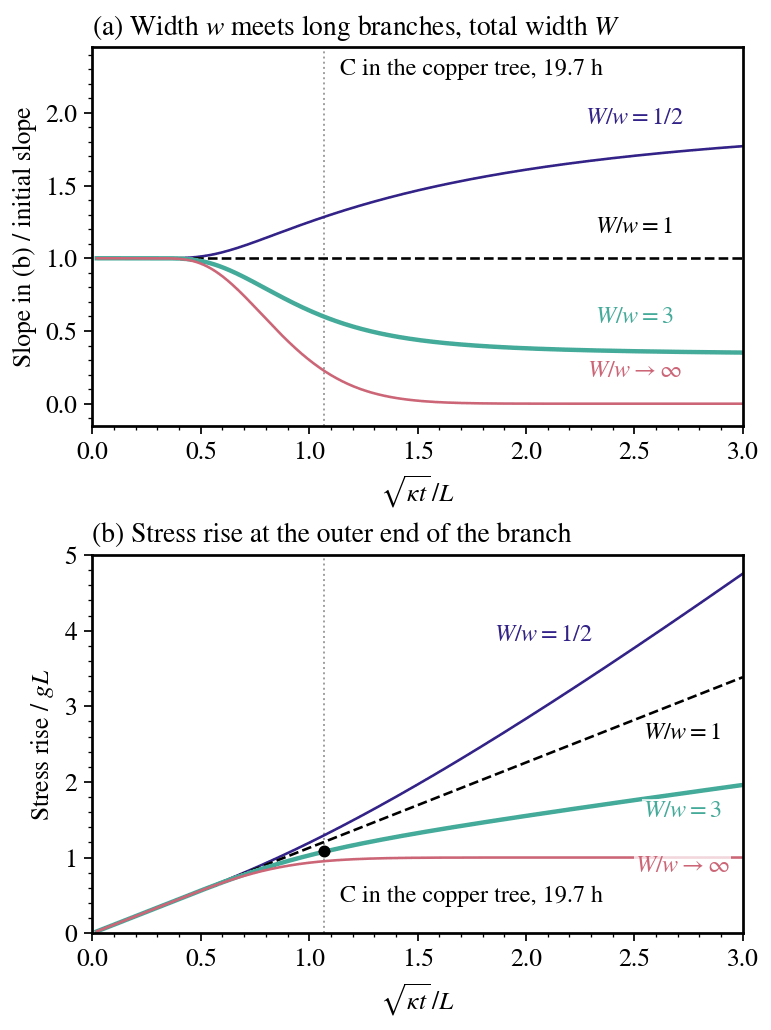

When current flows in a copper line on a chip, the electrons push atoms along with them. At the end where electrons enter, atoms leave and none replace them, so tension builds up. The curves show this rise, calculated for a branch of length $L$ and width $w$ that joins other branches of total width $W$, all of equal height. Here $\kappa$ is the diffusivity of stress, $t$ the time, and $g$ the stress gradient that would just balance the electron push.

The rise follows from a count of missing atoms. The current removes atoms from the end at a steady rate, so after time $t$ the deficit is proportional to $g\,w\,\kappa t$. At the junction the push delivers as many atoms as it takes away, and adds nothing. Meanwhile diffusion spreads the deficit over a distance of about $\sqrt{\kappa t}$. At first it lies entirely within the branch, in metal of width $w$. Later most of it lies beyond the junction, in metal of width $W$. Dividing deficit by volume gives

$$\text{early: rise}\propto g\sqrt{\kappa t},\qquad \text{late: slope}\propto g\,\frac{w}{W}.$$

The slope is taken against $\sqrt{\kappa t}$, as in (b). Panel (a) divides it by its early value, so each curve there should level off at $w/W$. Check the teal curve at the right edge against this prediction. The dark blue curve is heading for 2 and has not yet arrived. The salmon curve goes to zero: an unlimited supply of atoms holds the junction at its initial stress, and the rise in (b) stops where the gradient along the branch balances the push.

Now find where the curves in (a) part. They do so at nearly the same place, whether the neighbours are wide or narrow. The widths decide how the slope changes; the length decides when. Since the axis is $\sqrt{\kappa t}/L$, that time grows as $L^2$.

**A new case.** The dotted line marks end C of a copper tree at 573 K, with $L=15\ \mu\text{m}$ and $W/w=3$, after 19.7 h. (The curves assume endless neighbours; one of C's is only 10 μm long, so its later rise would not follow the teal curve.) Suppose instead that $L=30\ \mu\text{m}$, with the same $\kappa$ and $g$, and that the branch meets two long neighbours, each as wide as itself.

1. Where does this branch stand on the horizontal axis after 19.7 h, and how much have its neighbours changed the slope by then?
2. When does it reach the dotted line?
3. Where would its curve in (a) level off?

*Answers.* (1) At half the dotted line's position, where the curves have barely parted: the neighbours hardly matter yet. (2) After $4\times19.7\approx79$ h. (3) At $w/W=1/2$, between the teal and the dashed curves.